# Charge neutrality level from the zero of the on-site Green function

**Result.** Let a narrow valence band of weight $N_v$ be centred at $E_1$ and a narrow conduction band of weight $N_c$ at $E_2>E_1$. The zero of the on-site Green function between them is

$$E_{\rm CNL}=\frac{N_vE_2+N_cE_1}{N_v+N_c}.$$

Each band energy is multiplied by the weight of the *other* band. The level is therefore repelled by the band with the larger weight, and a low-weight conduction band draws the neutrality level towards itself.

This page derives the formula, shows why a zero of the Green function matters for pinning, and works out what a finite conduction-band width does. It ends with a model oxide of $\mathrm{In_2O_3}$ stoichiometry.

## 1. Premises and conventions

1. The bulk semiconductor has a one-electron Hamiltonian $H$ with eigenstates $|n\rangle$ and energies $E_n$. The orbitals $|i\rangle$ form an orthonormal basis.
2. States are counted per formula unit and per spin. Energies increase upwards.
3. The valence band is full, the conduction band is empty, and there is a gap between them.
4. The charge neutrality level is *defined* as the energy in the gap at which the Green function $G(E)$ of Section 2 vanishes.
5. In Section 3 both bands are narrow: their widths are taken to zero at fixed weight and fixed centre. Sections 5 and 6 relax this premise.

We use the abbreviations

$$D=E_2-E_1,\qquad \Delta_v=E_{\rm CNL}-E_1,\qquad \Delta_c=E_2-E_{\rm CNL},$$

where $E_{\rm CNL}$ in $\Delta_v$ and $\Delta_c$ is the narrow-band value.

## 2. From the resolvent to an integral over the density of states

The on-site Green function of orbital $i$ is the diagonal element of the resolvent. Inserting the complete set of eigenstates gives

$$G_{ii}(E)=\langle i|(E-H)^{-1}|i\rangle=\sum_n\frac{|\langle i|n\rangle|^2}{E-E_n}.$$

For $E$ in the gap no denominator vanishes, so no imaginary part has to be added to $E$.

Now sum over the orbitals of one formula unit and define the density of states

$$N(E')=\sum_{i}\sum_n|\langle i|n\rangle|^2\,\delta(E'-E_n).$$

The sum of the on-site Green functions becomes

$$G(E)=\sum_iG_{ii}(E)=\int\frac{N(E')}{E-E'}\,dE'.$$

Dividing by the number of orbitals would turn the sum into an average and leave its zero in place.

**At most one zero in the gap.** Differentiating under the integral gives

$$G'(E)=-\int\frac{N(E')}{(E-E')^2}\,dE'<0 .$$

$G$ falls strictly across the gap, so it cannot vanish there twice. Definition 4 is thus unambiguous whenever a zero exists.

**Why the sum is needed.** Suppose that an orbital belongs entirely to a flat valence band. Its own Green function is $1/(E-E_1)$, which has no zero at finite energy. The zero comes from the competition between valence and conduction states in the sum.

## 3. Two narrow bands

In the narrow limit the density of states is

$$N(E')=N_v\,\delta(E'-E_1)+N_c\,\delta(E'-E_2),$$

and the integral gives

$$G(E)=\frac{N_v}{E-E_1}+\frac{N_c}{E-E_2}.$$

For $E_1<E<E_2$ the first term is positive and the second is negative. Just above $E_1$ the sum tends to $+\infty$, and just below $E_2$ it tends to $-\infty$. Since $G$ is continuous and strictly falling in between, it has one zero in the gap.

To find it, set $G(E)=0$ and multiply by $(E-E_1)(E-E_2)$, which is nonzero in the gap:

$$N_v(E-E_2)+N_c(E-E_1)=0.$$

Collecting the terms in $E$,

$$(N_v+N_c)E=N_vE_2+N_cE_1,$$

and hence

$$\boxed{E_{\rm CNL}=\frac{N_vE_2+N_cE_1}{N_v+N_c}}$$

### Reading the formula

Subtracting $E_1$, or subtracting the result from $E_2$, gives the two distances

$$\Delta_v=\frac{N_v}{N_v+N_c}D,\qquad \Delta_c=\frac{N_c}{N_v+N_c}D,\qquad \frac{\Delta_v}{\Delta_c}=\frac{N_v}{N_c}.$$

The distance from a band is proportional to that band's weight. Three cases follow:

- $N_v=N_c$: the level lies midway between the band centres.
- $N_c/N_v\to0$: the level approaches $E_2$.
- $N_v/N_c\to0$: the level approaches $E_1$.

It is easy to confuse this with the centre of gravity of the spectrum,

$$\bar E=\frac{N_vE_1+N_cE_2}{N_v+N_c}.$$

Adding the two expressions gives $E_{\rm CNL}+\bar E=E_1+E_2$. The neutrality level is the mirror image of the centre of gravity about the midpoint $(E_1+E_2)/2$. The centre of gravity moves towards the heavy band, and the neutrality level moves away from it.

## 4. Why the zero attracts interface levels

A small model connects definition 4 with pinning. Take one interface orbital of energy $\varepsilon$ in the gap. Couple it with the same real matrix element $g\neq0$ to each of $N_v$ states at $E_1$ and $N_c$ states at $E_2$. Let $c_0$ be the amplitude on the interface orbital and $c_j$ the amplitude on band state $j$, whose energy is $E_j$. The eigenvalue equations are

$$(E-\varepsilon)c_0=g\sum_jc_j,\qquad (E-E_j)c_j=g\,c_0 .$$

For $E$ in the gap the second equation gives $c_j=g\,c_0/(E-E_j)$. A state with $c_0=0$ would then vanish altogether, so $c_0\neq0$. Inserting $c_j$ into the first equation and dividing by $c_0$,

$$E-\varepsilon=g^2\sum_j\frac{1}{E-E_j}=g^2G(E).$$

The level shift is proportional to the Green function. Define

$$f(E)=E-\varepsilon-g^2G(E).$$

Because $G'<0$, $f$ rises strictly. It runs from $-\infty$ at $E_1$ to $+\infty$ at $E_2$, so there is one gap level.

- **If $\varepsilon=E_{\rm CNL}$**, then $f(\varepsilon)=0$, and the level stays where it was.
- **If $\varepsilon<E_{\rm CNL}$**, then $G(\varepsilon)>0$ and $f(\varepsilon)<0$, while $f(E_{\rm CNL})=E_{\rm CNL}-\varepsilon>0$. The level moves up and stops short of $E_{\rm CNL}$.
- **If $\varepsilon>E_{\rm CNL}$**, both signs are reversed. The level moves down and again stops short of $E_{\rm CNL}$.

In the limit $g^2\to\infty$ at fixed $\varepsilon$, the condition $G(E)=(E-\varepsilon)/g^2$ becomes $G(E)=0$. The gap level then tends to $E_{\rm CNL}$, whatever its starting energy. Within this equal-coupling model, the zero of $G$ is the point towards which coupling to the bands draws interface levels.

**A zero shift does not mean equal band character.** The valence and conduction parts of the gap state have the weights $g^2c_0^2N_v/(E-E_1)^2$ and $g^2c_0^2N_c/(E-E_2)^2$. At $E=E_{\rm CNL}$ their ratio is

$$\frac{N_v/\Delta_v^2}{N_c/\Delta_c^2}=\frac{N_v}{N_c}\left(\frac{N_c}{N_v}\right)^2=\frac{N_c}{N_v}.$$

If the conduction band has the lower weight, the state at the neutrality level contains more conduction than valence character. A definition based on equal admixture would therefore select a different energy unless $N_v=N_c$.

## 5. First correction for finite band widths

Let the bands keep their weights and mean energies $E_1$ and $E_2$, and give them small variances $\sigma_v^2$ and $\sigma_c^2$. Write a valence energy as $E'=E_1+\eta$, where $\eta$ has zero mean. At the narrow-band level, expansion to second order gives

$$\left\langle\frac{1}{\Delta_v-\eta}\right\rangle=\frac1{\Delta_v}\left(1+\frac{\langle\eta\rangle}{\Delta_v}+\frac{\langle\eta^2\rangle}{\Delta_v^2}\right)=\frac1{\Delta_v}\left(1+\frac{\sigma_v^2}{\Delta_v^2}\right).$$

The conduction band gives $-\Delta_c^{-1}(1+\sigma_c^2/\Delta_c^2)$ in the same way.

Set $K=N_v/\Delta_v=N_c/\Delta_c$; the two ratios are equal because the narrow-band $G$ vanishes there. The widths change $G$ at this energy by

$$\delta G=K\left(\frac{\sigma_v^2}{\Delta_v^2}-\frac{\sigma_c^2}{\Delta_c^2}\right),$$

and the slope of the narrow-band function is

$$G'=-\frac{N_v}{\Delta_v^2}-\frac{N_c}{\Delta_c^2}=-K\left(\frac1{\Delta_v}+\frac1{\Delta_c}\right)=-\frac{KD}{\Delta_v\Delta_c}.$$

The zero moves by $\delta E=-\delta G/G'$, so to second order in the widths

$$\delta E_{\rm CNL}=\frac{\Delta_v\Delta_c}{D}\left(\frac{\sigma_v^2}{\Delta_v^2}-\frac{\sigma_c^2}{\Delta_c^2}\right).$$

Broadening a band pushes the neutrality level away from that band. For equal variances, the conduction term is larger than the valence term by the factor $(\Delta_v/\Delta_c)^2=(N_v/N_c)^2$ if $N_c<N_v$.

## 6. A conduction band with a finite edge

We now keep the valence band narrow and give the conduction band a semi-elliptic density of states with half-width $w<D$:

$$N_{\rm cond}(E')=\frac{2N_c}{\pi w^2}\sqrt{w^2-(E'-E_2)^2},\qquad |E'-E_2|\le w .$$

The conduction-band edge is at $E_2-w$. Let $x=E_2-E$ be the depth below the band centre. The gap corresponds to $w<x<D$.

### The integral

Substitute $E'=E_2+w\cos\theta$. Then $E-E'=-(x+w\cos\theta)$, and the conduction part of $G$ is

$$G_c=-\frac{2N_c}{\pi}\int_0^\pi\frac{\sin^2\theta}{x+w\cos\theta}\,d\theta .$$

Each $x>w$ corresponds to one $t>1$ through

$$x=\frac w2\left(t+\frac1t\right),\qquad x+w\cos\theta=\frac{w}{2t}\left(1+2t\cos\theta+t^2\right).$$

Summing a geometric series gives, for $t>1$,

$$\frac{t^2-1}{1+2t\cos\theta+t^2}=1+2\sum_{m=1}^\infty\left(-\frac1t\right)^m\cos m\theta .$$

Multiply by $\sin^2\theta=(1-\cos2\theta)/2$ and integrate from 0 to $\pi$. Orthogonality of the cosines leaves the constant term and the term $m=2$:

$$\int_0^\pi\frac{\sin^2\theta\,d\theta}{1+2t\cos\theta+t^2}=\frac{1}{t^2-1}\,\frac\pi2\left(1-\frac1{t^2}\right)=\frac{\pi}{2t^2}.$$

Therefore

$$G_c=-\frac{2N_c}{\pi}\,\frac{2t}{w}\,\frac{\pi}{2t^2}=-\frac{2N_c}{wt}.$$

### The zero

The valence part is $N_v/(E-E_1)=N_v/(D-x)$. With $u=wt/2$, the condition $G=0$ reads

$$\frac{N_v}{D-x}=\frac{N_c}{u},\qquad\text{so}\qquad x=D-\frac{N_v}{N_c}u .$$

The definition of $t$ also gives $x=u+w^2/(4u)$. Equating the two expressions and multiplying by $N_cu$ yields

$$(N_v+N_c)u^2-N_cDu+\frac{N_cw^2}{4}=0 .$$

**Choice of root.** A gap solution needs $t>1$, that is, $u>w/2$. In terms of $t$, the product of the two roots is $N_c/(N_v+N_c)<1$, so they cannot both exceed 1. The quadratic opens upwards. One root therefore exceeds 1 precisely when the quadratic is negative at $t=1$, or $u=w/2$:

$$w<w_{\max}=\frac{2N_c}{N_v+2N_c}D .$$

Under this condition the roots are real, and the larger one is required:

$$u=\frac{N_cD+\sqrt{N_c^2D^2-(N_v+N_c)N_cw^2}}{2(N_v+N_c)},\qquad E_{\rm CNL}=E_2-x=E_1+\frac{N_v}{N_c}u .$$

### Checks

- For $w\to0$, $u\to N_cD/(N_v+N_c)$, which reproduces the boxed formula.
- The variance of the semi-ellipse is $w^2/4$. Expanding the root to order $w^2$ gives $\delta E_{\rm CNL}=-N_vw^2/(4N_cD)$, in agreement with Section 5 for $\sigma_v=0$.
- As $w$ rises, $u$ falls, so the neutrality level moves down.
- At $w=w_{\max}$, $t=1$ and $x=w$: the zero has reached the conduction-band edge. For larger $w$ this model has no zero in the gap.

The last condition becomes stricter as $N_c/N_v$ decreases. A low-weight conduction band must therefore also be narrow if the neutrality level is to lie in the gap of this model.

## 7. From neutrality level to contact barrier

Assume full pinning, meaning that the metal Fermi level at the interface coincides with $E_{\rm CNL}$. The electron barrier is the distance up to the conduction-band edge:

$$\phi_n=(E_2-w)-E_{\rm CNL}=x-w .$$

With a narrow valence band the hole barrier is $\phi_p=E_{\rm CNL}-E_1=D-x$. If both bands are narrow, $\phi_n/\phi_p=N_c/N_v$. Under these premises a low-weight conduction band gives the smaller barrier to electrons.

## 8. Numerical illustration: a model oxide of $\mathrm{In_2O_3}$ stoichiometry

**Weights.** The model assumes one s orbital on each cation and three p orbitals on each anion. The formula unit then supplies $3\times3=9$ anion orbitals and $2\times1=2$ cation orbitals per spin. We assume that the anion orbitals form the valence band and the cation orbitals the conduction band, so the assumed weights are $N_v=$ 9 and $N_c=$ 2.

**Energies.** The assumed separation of the band centres is $D=$ 5 eV. The assumed half-width of the conduction band is $w=$ 0.5 eV, and the valence band is kept narrow. The results below belong to this model.

**Narrow-band formula.** Measured from the valence band,

$$E_{\rm CNL}-E_1=\frac{9}{11}D,\qquad E_2-E_{\rm CNL}=\frac{2}{11}D .$$

The level lies 4.09 eV above $E_1$ and 0.909 eV below $E_2$.

**With the conduction-band width.** The limit for a zero in the gap is $w_{\max}=4D/13=$ 1.54 eV, and the assumed half-width is below it. Section 6 gives $u=$ 0.896 eV and places the level 0.966 eV below $E_2$. The width has lowered it by 0.0570 eV; the second-order expression gives 0.0563 eV.

The approach of the zero to the conduction-band edge, derived in Section 6, is plotted against the half-width $w$ with $N_v=$ 9, $N_c=$ 2 and $D=$ 5 eV held fixed. The neutrality level falls as the band broadens, but the edge falls faster and reaches it at $w_{\max}=$ 1.54 eV, where the plot ends. The second-order expression follows the full result at small $w$ and lies above it near this limit.

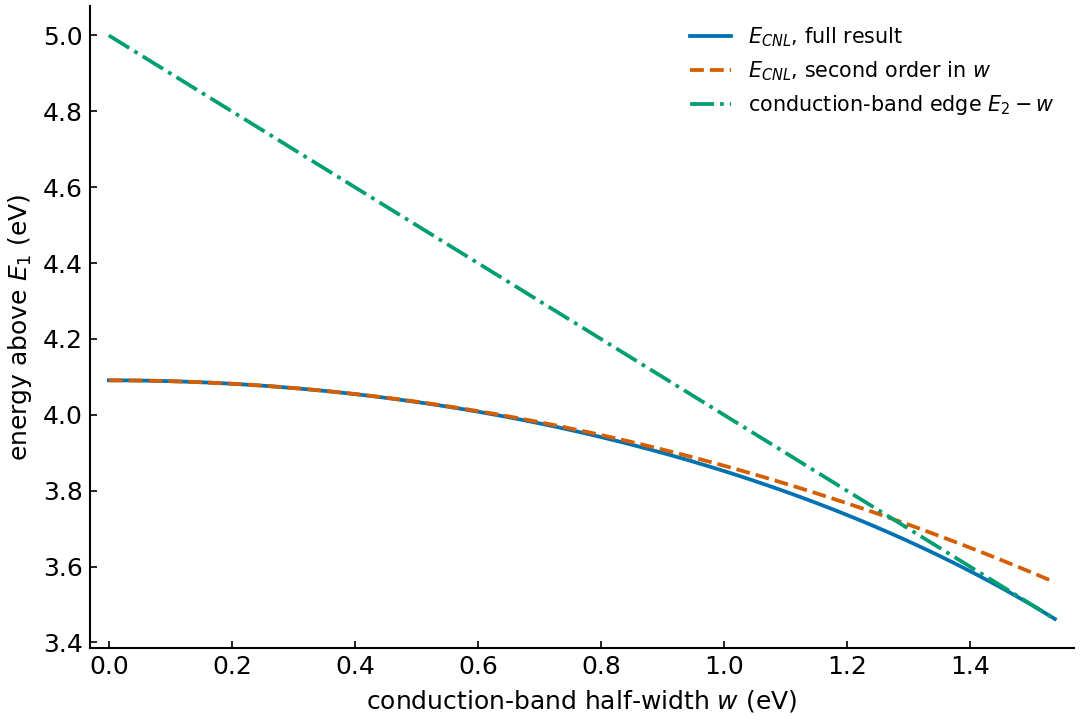

| Quantity | Narrow-band level | Level with finite width |
|---|---|---|
| $E_{\rm CNL}-E_1$ (eV) | 4.09 | 4.03 |
| $E_2-E_{\rm CNL}$ (eV) | 0.909 | 0.966 |
| Distance to the edge $E_2-w$ (eV) | 0.409 | 0.466 |

For full pinning, the electron barrier of the model contact is $\phi_n=$ 0.466 eV and the hole barrier is $\phi_p=$ 4.03 eV. The heavier valence band has pushed the neutrality level into the upper part of the gap.